\section{Cayley--Klein parameters and the angle between the copper and cube orientations}
\label{app:ck}

A grain in a rolled aluminium sheet has the copper orientation $\{112\}\langle111\rangle$, and a reference grain has the cube orientation $\{001\}\langle100\rangle$. The first symbol names the lattice plane parallel to the sheet, the second the lattice direction along which the sheet was rolled. How does the angle between the two grains respond, in sign and in size, when the copper grain is turned about a given axis? Each grain is treated as a rigid, undistorted lattice, face-centred cubic as aluminium is listed by Blaschke. No other property of the metal enters, and ``copper'' is the name of an orientation.

\subsection{Angle and axis from the Euler angles}

Rotations are active and right-handed, and they act on column vectors in a fixed right-handed frame. Angles in formulas are in radians. With the Pauli matrices $\boldsymbol\sigma$, the rotation through $\omega$ about the unit vector $\mathbf n$ is represented in SU(2) by
\begin{equation}
U=e^{-i\omega\,\mathbf n\cdot\boldsymbol\sigma/2}=q_0-i\,\mathbf q\cdot\boldsymbol\sigma ,\qquad
q_0=\cos\frac{\omega}{2},\qquad \mathbf q=\mathbf n\sin\frac{\omega}{2}.
\label{eq:ck-U}
\end{equation}
Its image $R$ in SO(3) is defined by $U(\mathbf v\cdot\boldsymbol\sigma)U^\dagger=(R\mathbf v)\cdot\boldsymbol\sigma$. The identity $(\mathbf u\cdot\boldsymbol\sigma)(\mathbf v\cdot\boldsymbol\sigma)=\mathbf u\cdot\mathbf v+i(\mathbf u\times\mathbf v)\cdot\boldsymbol\sigma$ gives
\begin{equation}
R\mathbf v=\mathbf v\cos\omega+(\mathbf n\times\mathbf v)\sin\omega+\mathbf n(\mathbf n\cdot\mathbf v)(1-\cos\omega),
\label{eq:ck-R}
\end{equation}
and, for the scalar part of a product of two such matrices,
\begin{equation}
\tfrac12\operatorname{tr}(U'U)=q_0'q_0-\mathbf q'\cdot\mathbf q .
\label{eq:ck-product}
\end{equation}

The $zyz$ Euler angles are defined by $R=R_z(\alpha)R_y(\beta)R_z(\gamma)$ with $0\le\beta\le\pi$. The corresponding product in SU(2) is
\begin{equation}
U=\begin{pmatrix}e^{-i\alpha/2}&0\\0&e^{i\alpha/2}\end{pmatrix}
\begin{pmatrix}\cos\frac\beta2&-\sin\frac\beta2\\ \sin\frac\beta2&\cos\frac\beta2\end{pmatrix}
\begin{pmatrix}e^{-i\gamma/2}&0\\0&e^{i\gamma/2}\end{pmatrix}
=\begin{pmatrix}a&b\\-b^*&a^*\end{pmatrix},
\end{equation}
with the Cayley--Klein parameters
\begin{equation}
a=\cos\frac\beta2\,e^{-i(\alpha+\gamma)/2},\qquad
b=-\sin\frac\beta2\,e^{-i(\alpha-\gamma)/2},\qquad |a|^2+|b|^2=1 .
\label{eq:ck-ab}
\end{equation}
The first row of Eq.~\eqref{eq:ck-U} reads $a=q_0-iq_3$, $b=-q_2-iq_1$. Comparison with Eq.~\eqref{eq:ck-ab} yields the angle,
\begin{equation}
\cos\frac\omega2=\operatorname{Re}a=\cos\frac\beta2\,\cos\frac{\alpha+\gamma}{2},
\label{eq:ck-angle}
\end{equation}
and the axis,
\begin{equation}
\begin{split}
\mathbf n\sin\frac\omega2&=-(\operatorname{Im}b,\ \operatorname{Re}b,\ \operatorname{Im}a)\\
&=\Bigl(-\sin\frac\beta2\sin\frac{\alpha-\gamma}{2},\ \sin\frac\beta2\cos\frac{\alpha-\gamma}{2},\ \cos\frac\beta2\sin\frac{\alpha+\gamma}{2}\Bigr).
\end{split}
\label{eq:ck-axis}
\end{equation}
The matrices $U$ and $-U$ give the same $R$. From here on the sign is chosen so that $q_0\ge0$, which places $\omega$ in $[0,\pi]$.

\subsection{Cubic symmetry and the unperturbed angle}

Let $x$, $y$ and $z$ be the rolling direction (RD), the transverse direction (TD) and the sheet normal (ND). The orientation $R$ of a grain carries these axes into the cubic axes of its lattice. The rows of $R$ therefore give RD, TD and ND in lattice components, and the cube grain has $R=1$. For the copper grain take
\begin{equation}
R_0=\begin{pmatrix}
1/\sqrt3&-1/\sqrt3&1/\sqrt3\\
1/\sqrt2&1/\sqrt2&0\\
-1/\sqrt6&1/\sqrt6&2/\sqrt6
\end{pmatrix}
=R_y(\beta_0)R_z(\pi/4),\qquad \sin\beta_0=\frac1{\sqrt3},
\label{eq:ck-copper}
\end{equation}
that is, $(\bar112)[1\bar11]$, with $\alpha=0$, $\beta_0=35.26^\circ$ and $\gamma=\pi/4$.

The 24 proper rotations $G$ of a cube map the lattice onto itself, so $R$ and $RG$ describe the same grain. Their rotation angles can differ: replacing $\gamma=\pi/4$ by $3\pi/4$ relabels the lattice axes and changes $\omega$ from $56.6^\circ$ to $137.2^\circ$. Call each of the 24 angles $\omega(RG)$ a branch, and define the angle from the cube orientation as the lowest branch,
\begin{equation}
\theta(R)=\min_G\,\omega(RG).
\end{equation}

Up to signs and permutations, the components $(q_0,\mathbf q)$ of the rotations $G$ are of three kinds. The identity and the half turns about $\langle100\rangle$ have $(1,0,0,0)$. The quarter turns about $\langle100\rangle$ and the half turns about $\langle110\rangle$ have $(1,1,0,0)/\sqrt2$. The threefold rotations about $\langle111\rangle$ have $(1,1,1,1)/2$. Let $r_1\ge r_2\ge r_3\ge r_4$ be the absolute values of the four components of $R$. Maximising the modulus of Eq.~\eqref{eq:ck-product} within each kind gives
\begin{equation}
\cos\frac\theta2=\max\Bigl\{r_1,\ \frac{r_1+r_2}{\sqrt2},\ \frac{r_1+r_2+r_3+r_4}{2}\Bigr\}.
\label{eq:ck-max}
\end{equation}

Write $c=\cos(\beta_0/2)$, $s=\sin(\beta_0/2)$, $C=\cos(\pi/8)$ and $S=\sin(\pi/8)$, and note that $C+S=\sqrt2\,C$. From now on $q_0,\dots,q_3$ denote the components of $R_0$. Equations~\eqref{eq:ck-angle} and \eqref{eq:ck-axis} give
\begin{equation}
(q_0,q_1,q_2,q_3)=(cC,\ sS,\ sC,\ cS)=(0.8805,\ 0.1159,\ 0.2798,\ 0.3647).
\label{eq:ck-q}
\end{equation}
The first two entries of Eq.~\eqref{eq:ck-max} are both equal to $cC$. The third is $(c+s)C/\sqrt2=0.8205$, which is smaller. The unperturbed angle is thus
\begin{equation}
\theta_0=2\arccos\Bigl(\cos\frac{\beta_0}{2}\cos\frac\pi8\Bigr)=56.60^\circ .
\end{equation}
Two branches share this value, those with $\gamma=\pm\pi/4$. By Eq.~\eqref{eq:ck-axis} their axes are
\begin{equation}
\mathbf n_\pm=(\pm n_x,\ n_y,\ \pm n_z),\qquad (n_x,n_y,n_z)=(0.245,\ 0.590,\ 0.769).
\label{eq:ck-npm}
\end{equation}
The next largest scalar part among the 24 is $(q_0+q_2)/\sqrt2$, which equals the third entry above. The other 22 branches therefore lie at or above $\omega_2=69.74^\circ$.

\subsection{Response to a turn of the grain}

Turn the copper grain through $\varepsilon$ about a unit vector $\mathbf m$ fixed in the sheet, so that $R_0$ becomes $R(\mathbf m,\varepsilon)R_0$. For a branch with initial angle $\theta_0$ and axis $\mathbf n$, Eq.~\eqref{eq:ck-product} gives
\begin{equation}
\cos\frac\omega2=\cos\frac{\theta_0}{2}\cos\frac\varepsilon2-p\,\sin\frac{\theta_0}{2}\sin\frac\varepsilon2,\qquad p=\mathbf m\cdot\mathbf n .
\label{eq:ck-branch}
\end{equation}
One differentiation at $\varepsilon=0$ yields $\omega'=p$, and a second yields $\omega''=\tfrac12(1-p^2)\cot(\theta_0/2)$. Hence
\begin{equation}
\omega=\theta_0+p\,\varepsilon+\tfrac14(1-p^2)\cot\frac{\theta_0}{2}\;\varepsilon^2+O(\varepsilon^3).
\label{eq:ck-series}
\end{equation}
The part of the turn along the axis adds to the angle at first order, and the perpendicular part raises it at second order.

Turns about a fixed $\mathbf m$ compose additively, so the slope of any branch at any $\varepsilon$ is the projection of $\mathbf m$ on its current axis. No branch can then move by more than $|\varepsilon|$, and $\theta$ is the lower of the two branches $\mathbf n_\pm$ as long as
\begin{equation}
|\varepsilon|<\tfrac12(\omega_2-\theta_0)=6.57^\circ .
\label{eq:ck-range}
\end{equation}
In this range, taking the larger of the two cosines in Eq.~\eqref{eq:ck-branch} gives
\begin{equation}
\cos\frac\theta2=q_0\cos\frac\varepsilon2-m_yq_2\sin\frac\varepsilon2+\Bigl|(m_xq_1+m_zq_3)\sin\frac\varepsilon2\Bigr| ,
\label{eq:ck-closed}
\end{equation}
and the change $\Delta\theta=\theta-\theta_0$ is
\begin{equation}
\Delta\theta=m_yn_y\,\varepsilon-\bigl|(m_xn_x+m_zn_z)\,\varepsilon\bigr|+O(\varepsilon^2).
\label{eq:ck-linear}
\end{equation}

These signs refer to the variant in Eq.~\eqref{eq:ck-copper}. The second copper variant, with RD reversed, is $R_z(\pi)R_0$. Since $R_z(\pi)$ is one of the $G$ and conjugation preserves a rotation angle, that variant has the same $\theta_0$, and its response follows on replacing $(m_x,m_y)$ by $(-m_x,-m_y)$.

\subsection{Four changes, predicted by reasoning}

\paragraph{(a) A turn about the sheet normal.}
This sets $\alpha=\varepsilon$ and leaves $\beta$ unchanged. In Eq.~\eqref{eq:ck-angle} the sum $\alpha+\gamma$ becomes $\varepsilon\pm\pi/4$, and for either sense of the turn one of these two values moves towards zero. The angle must \emph{fall for both senses}, so $\theta$ has a cusp at $\varepsilon=0$. The rate is $n_z=0.769$ degrees per degree, the largest for the three sheet axes.

\paragraph{(b) A turn about the transverse direction.}
Because $\alpha=0$, this replaces $\beta_0$ by $\beta_0+\varepsilon$ on both branches. A larger $\beta$ lowers $\cos(\beta/2)$ and so raises the angle. The change \emph{has the sign of} $\varepsilon$, there is no cusp, and the rate is $n_y=0.590$. The positive quadratic term of Eq.~\eqref{eq:ck-series} makes the rise larger than the fall.

\paragraph{(c) A turn about the rolling direction.}
The two axes have opposite $x$ components, so one branch rises while the other falls. The angle again \emph{falls for both senses}. The rate is $n_x=0.245$, about a third of that in (a), since $n_x/n_z=\tan(\beta_0/2)=0.318$.

\paragraph{(d) A turn about an axis perpendicular to both $\mathbf n_+$ and $\mathbf n_-$.}
By Eq.~\eqref{eq:ck-q} this axis is $\mathbf m=(c,0,-s)$, which is RD tilted by $17.6^\circ$ towards $-z$. Both slopes vanish, and Eq.~\eqref{eq:ck-branch} reduces to $\cos(\theta/2)=\cos(\theta_0/2)\cos(\varepsilon/2)$. The angle must \emph{rise for both senses}, by $0.464\,\varepsilon^2$ to leading order. For a small turn this is the weakest of the four responses.

\subsection{The same changes, calculated}

Take $|\varepsilon|=5^\circ$, which satisfies Eq.~\eqref{eq:ck-range}. For each of the four axes $p^2$ is the same on both branches, so the quadratic term of Eq.~\eqref{eq:ck-series} can be added directly to Eq.~\eqref{eq:ck-linear}. Table~\ref{tab:ck} compares the two orders with the closed form.

\begin{table}[ht]
\centering
\caption{Change $\Delta\theta$ of the angle between the copper and cube orientations. All entries are in degrees.}
\label{tab:ck}
\begin{tabular}{lcccc}
\hline
Axis of the turn & $\varepsilon$ & First order & Through second order & Eq.~\eqref{eq:ck-closed}\\
\hline
(a) ND & $\pm 5$ & $-3.846$ & $-3.764$ & $-3.758$\\
(b) TD & $+5$ & $+2.951$ & $+3.083$ & $+3.077$\\
(b) TD & $-5$ & $-2.951$ & $-2.819$ & $-2.812$\\
(c) RD & $\pm 5$ & $-1.223$ & $-1.032$ & $-1.028$\\
(d) $(c,0,-s)$ & $\pm 5$ & $0$ & $+0.203$ & $+0.202$\\
\hline
\end{tabular}
\end{table}

Every predicted sign is confirmed, and the magnitudes decrease in the order (a), (b), (c), (d). The largest difference between the last two columns is $0.007^\circ$. The quadratic term cancels 2.2 per cent of the linear fall in (a) and 16 per cent in (c), where the slope is smaller and the factor $1-p^2$ is larger.

\subsection{Large turns about the sheet axes}

Outside the range of Eq.~\eqref{eq:ck-range} all 24 branches have to be compared.

A turn about ND leaves the third row of $R_0G$ unchanged, and the last entry of that row is the cosine of the Euler angle $\beta$ of the branch. Four branches have $\beta=\beta_0$, with $\gamma=\pi/4$ plus multiples of $\pi/2$, and the largest of their scalar parts is at least $cC$. The other 20 have $\cos\beta\le1/\sqrt6$, so by Eq.~\eqref{eq:ck-angle} their scalar parts do not exceed $[(1+1/\sqrt6)/2]^{1/2}=0.8391$, which is less than $cC$. Therefore
\begin{equation}
\cos\frac\theta2=\cos\frac{\beta_0}{2}\,\cos\Bigl(\frac\pi8-\frac{|\varepsilon|}{2}\Bigr),\qquad |\varepsilon|\le\frac\pi4 .
\end{equation}
The fall predicted in (a) continues to $|\varepsilon|=\pi/4$, where $\theta=\beta_0$ and $\Delta\theta=-21.34^\circ$. Turning the reference grain through $-\varepsilon$ gives the same angle, so $\beta_0$ is also the angle between the copper orientation and the rotated cube orientation $\{001\}\langle110\rangle$.

For a turn about TD, Eq.~\eqref{eq:ck-q} holds with $\beta=\beta_0+\varepsilon$ in place of $\beta_0$. For $0\le\beta\le\pi/2$ the first entry of Eq.~\eqref{eq:ck-max} is $C\cos(\beta/2)$, the third is $C\cos(\pi/4-\beta/2)$, and the second equals the larger of these two. Hence
\begin{equation}
\cos\frac\theta2=\cos\frac\pi8\,\cos\frac{\min(\beta,\ \pi/2-\beta)}{2}.
\end{equation}
The rise predicted in (b) ends at $\beta=\pi/4$, that is at $\varepsilon=9.74^\circ$, where $\theta=62.80^\circ$. The angle then falls and passes through $\theta_0$ again at $\varepsilon=\pi/2-2\beta_0=19.47^\circ$. At $\varepsilon=20^\circ$ the initial slope would predict $\Delta\theta=+11.8^\circ$, whereas the change of branch gives the opposite sign, $\Delta\theta=-0.31^\circ$.

A turn about RD leaves the first row of $R_0G$ unchanged, so the $xx$ element is $\pm1/\sqrt3$ on every branch. By Eq.~\eqref{eq:ck-R} a diagonal element of a rotation matrix is at least $\cos\omega$. It follows that $\theta\ge\arccos(1/\sqrt3)$ for every $\varepsilon$. On the falling branch the scalar part $q_0\cos(\varepsilon/2)+q_1\sin(|\varepsilon|/2)$ reaches its maximum $(q_0^2+q_1^2)^{1/2}$ when
\begin{equation}
\tan\frac{|\varepsilon|}{2}=\frac{q_1}{q_0}=(\sqrt3-\sqrt2)(\sqrt2-1)=\tan\frac{\pi}{24}.
\end{equation}
There $\cos\omega=2(q_0^2+q_1^2)-1=1/\sqrt3$, so the bound is attained. The fall predicted in (c) thus ends at $|\varepsilon|=\pi/12$ with $\theta=54.74^\circ$, and the largest reduction that a turn about the rolling direction can produce is $1.86^\circ$.

The four turns (a) to (d) are compared in the figure, which shows $\Delta\theta$ against $\varepsilon$ with the cube grain held fixed and $\theta_0=56.60^\circ$. The turns about ND and RD lower the angle for both senses from a cusp at $\varepsilon=0$, the first steeply and the second only to a shallow minimum at $|\varepsilon|=\pi/12$, while the turn about $(c,0,-s)$ raises it quadratically. Only the TD curve passes through the origin with a finite slope and no cusp, and its rise ends at $\varepsilon=9.74^\circ$, where another branch becomes the lowest.

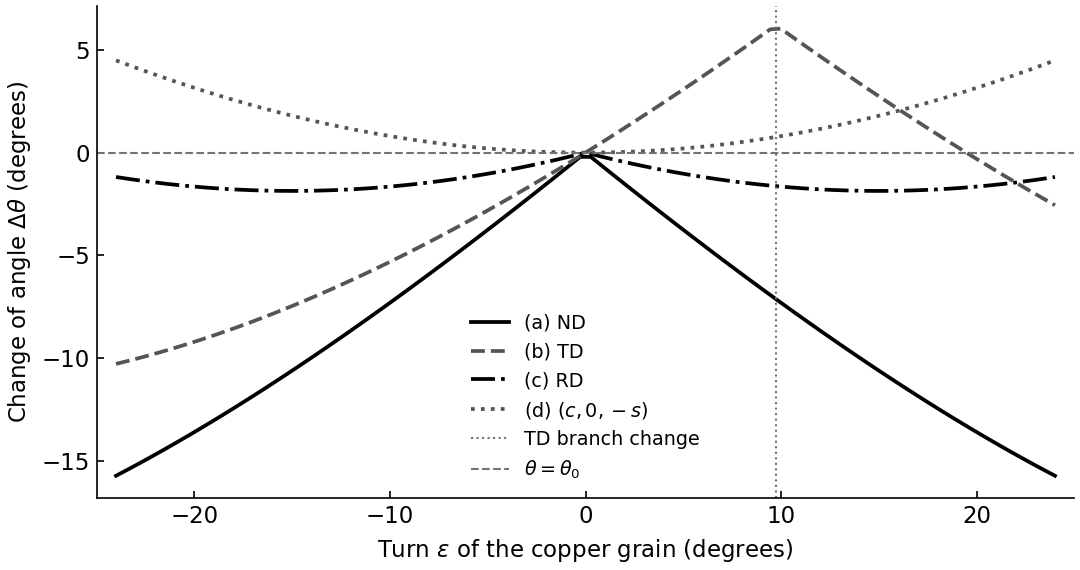

